\textbf{Problem.} A free-draining Rouse chain, taken as a model of polystyrene in cyclohexane, has $N$ Gaussian bonds of root-mean-square length $b$ and $N+1$ beads of diffusion coefficient $D$. Starting from equilibrium, it cyclises irreversibly at the rate
\begin{equation}
S=k_0\exp(-R^2/2\sigma^2),
\end{equation}
where $\mathbf R$ is the end-to-end vector. Find the mean lifetime $\tau$ for the assumed values $N=25$, $b=2$ nm, $D=0.1$ nm$^2$/ns, $k_0=1$ ns$^{-1}$ and $\sigma=10$ nm. All results belong to this model.

\textbf{Preliminaries.} Brackets denote equilibrium averages without the sink. Let $-L$ generate the Brownian motion. By detailed balance $L$ is self-adjoint, with $L1=0$ and $\langle fLf\rangle=D\sum_n\langle|\nabla_nf|^2\rangle\ge0$, summed over beads. The mean lifetime $T$ from a given configuration obeys
\begin{equation}\label{eq:T}
(L+S)T=1,\qquad \tau=\langle T\rangle,\qquad \langle ST\rangle=1,
\end{equation}
the last relation being the average of the first.

Each Cartesian component of $\mathbf R$ is Gaussian, with variance $s^2=Nb^2/3$ and a normalised autocorrelation given by the Rouse modes:
\begin{equation}
\phi(t)=\frac{2}{N(N+1)}\sum_{p\ \mathrm{odd}}\cot^2\theta_p\,e^{-\lambda_pt},\qquad
\lambda_p=\frac{12D}{b^2}\sin^2\theta_p,
\end{equation}
where $\theta_p=p\pi/[2(N+1)]$ and $1\le p\le N$. With $\gamma=s^2/\sigma^2=0.333$ and $z=\gamma/(1+\gamma)$, Gaussian integration gives
\begin{equation}\label{eq:gauss}
\langle S\rangle=\frac{k_0}{(1+\gamma)^{3/2}},\qquad
\frac{\langle S(0)S(t)\rangle}{\langle S\rangle^2}=\left[1-z^2\phi(t)^2\right]^{-3/2}.
\end{equation}

\textbf{The attempt (wrong).} Treat $T$ as constant within the sink term, which is the Wilemski--Fixman closure. The condition $\langle ST\rangle=1$ fixes the constant:
\begin{equation}\label{eq:bad}
ST=S/\langle S\rangle\qquad\text{(wrong here)}.
\end{equation}
Equation \eqref{eq:T} then gives $T=\tau+u_0$, where $Lu_0=1-S/\langle S\rangle$ and $\langle u_0\rangle=0$. Imposing $\langle ST\rangle=1$ on this solution yields the lifetime $1/\langle S\rangle+\langle u_0Lu_0\rangle$. Since $L^{-1}=\int_0^\infty e^{-Lt}\,dt$ on functions of zero mean, this equals
\begin{equation}\label{eq:WF}
\tau_{\mathrm{WF}}=\frac1{\langle S\rangle}+\tau_D,\qquad
\tau_D=\int_0^\infty\left[\frac{\langle S(0)S(t)\rangle}{\langle S\rangle^2}-1\right]dt.
\end{equation}
Equation \eqref{eq:gauss} gives $1/\langle S\rangle=1.54$ ns and, by quadrature, $\tau_D=33.0$ ns. The wrong answer is $\tau=34.6$ ns, with the wrong conclusion that diffusion controls the reaction.

\textbf{The symptom.} Since $\phi$ depends on time through $Dt$, the term $\tau_D$ scales as $1/D$ and diverges as $D\to0$. Yet a frozen chain still reacts: each configuration lives for a mean time $1/S$. Averaging over this static disorder gives, for $\gamma<1$,
\begin{equation}
\tau_{\mathrm{st}}=\langle1/S\rangle=\frac{1}{k_0(1-\gamma)^{3/2}}=1.84\ \text{ns}.
\end{equation}
The attempt misses this finite limit, and it makes the moving chain outlive the frozen one.

\textbf{The faulty line.} It is Eq.~\eqref{eq:bad}, which requires the same lifetime from every configuration in the sink. Here the sink spans the coil, and the longest relaxation time, $1/\lambda_1=914$ ns, far exceeds $1/\langle S\rangle$. In the frozen limit Eq.~\eqref{eq:T} gives $ST=1$ in place of $S/\langle S\rangle$.

\textbf{The mended derivation.} Take any functions $u,v$ with $Lu+Sv=1$ for which the averages below are finite. Expanding the squares and using $\langle T(Lu+Sv)\rangle=\langle T(L+S)T\rangle=\tau$ gives
\begin{equation}\label{eq:upper}
\langle uLu\rangle+\langle Sv^2\rangle-\tau
=\langle(u-T)L(u-T)\rangle+\langle S(v-T)^2\rangle\ge0.
\end{equation}

The choice $u=u_0$, $v=1/\langle S\rangle$ proves $\tau\le\tau_{\mathrm{WF}}$. For reversible Markov dynamics started from equilibrium, Eq.~\eqref{eq:WF} is therefore an upper bound. Equality holds if and only if $T$ is constant wherever $S>0$: that constant is $1/\langle S\rangle$, so $L(u_0-T)=0$ and both terms on the right vanish. A rank-one sink, confined to a single state, meets this condition. With $k=1/\tau$ it gives $1/k=1/k_a+1/k_D$, where $k_a=\langle S\rangle$, and $k_D=1/\tau_D$ is independent of the sink strength.

The choice $u=0$, $v=1/S$ proves $\tau\le\tau_{\mathrm{st}}$. The moving chain thus cannot outlive the frozen one on average.

For a lower bound, expand $\langle(cf-T)(L+S)(cf-T)\rangle\ge0$ for a trial function $f$ and optimise the number $c$:
\begin{equation}\label{eq:lower}
\tau\ge\frac{\langle f\rangle^2}{\langle fLf\rangle+\langle Sf^2\rangle}.
\end{equation}
Take the frozen solution $f=1/S$, so that $\langle f\rangle=\langle Sf^2\rangle=\tau_{\mathrm{st}}$. The two end beads contribute equally to $\langle fLf\rangle$, and for $\gamma<1/2$
\begin{equation}
\langle fLf\rangle=\frac{2D}{k_0^2\sigma^4}\left\langle R^2e^{R^2/\sigma^2}\right\rangle
=\frac{6D\gamma^2}{k_0^2s^2(1-2\gamma)^{5/2}}.
\end{equation}
Hence
\begin{equation}\label{eq:bracket}
\frac{\tau_{\mathrm{st}}}{1+\epsilon}\le\tau\le\tau_{\mathrm{st}},\qquad
\epsilon=\frac{6D\gamma^2(1-\gamma)^{3/2}}{k_0s^2(1-2\gamma)^{5/2}}.
\end{equation}
As $D\to0$, $\epsilon$ vanishes and $\tau\to\tau_{\mathrm{st}}$. For the assumed chain $\epsilon=0.0170$, and the correct answer is
\begin{equation}
1.806\ \text{ns}\le\tau\le1.837\ \text{ns}.
\end{equation}

\textbf{Size of the error.} The attempt overestimates the lifetime by a factor between 18.8 and 19.1. Dividing $D$ by ten raises $\tau_{\mathrm{WF}}$ to 332 ns, at least 181 times the true value, which stays within the bounds just found.

The plot below shows $\tau_{\mathrm{WF}}$ and the two bounds of Eq.~\eqref{eq:bracket} against $D$, with $N=25$, $b=2$ nm, $k_0=1$ ns$^{-1}$ and $\sigma=10$ nm held fixed. As $D$ falls, the bounds close on $\tau_{\mathrm{st}}=1.84$ ns and pin the true lifetime there, while $\tau_{\mathrm{WF}}$ diverges as $1/D$.

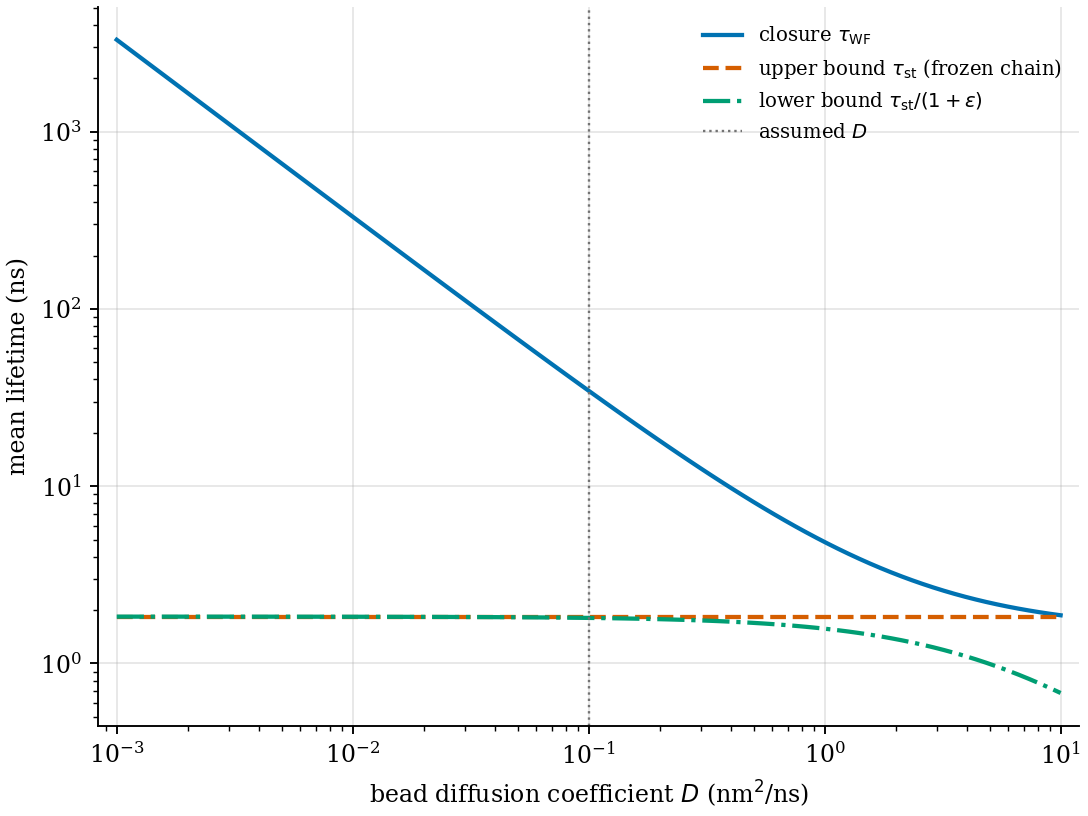

Setting $f=1$ in Eq.~\eqref{eq:lower} gives $\tau\ge1/\langle S\rangle$, and so
\begin{equation}
1\le\frac{\tau_{\mathrm{WF}}}{\tau}\le1+\langle S\rangle\tau_D.
\end{equation}
The condition $\langle S\rangle\tau_D\ll1$ is therefore sufficient for the closure to be accurate with a sink of any shape. This chain has $\langle S\rangle\tau_D=21.4$.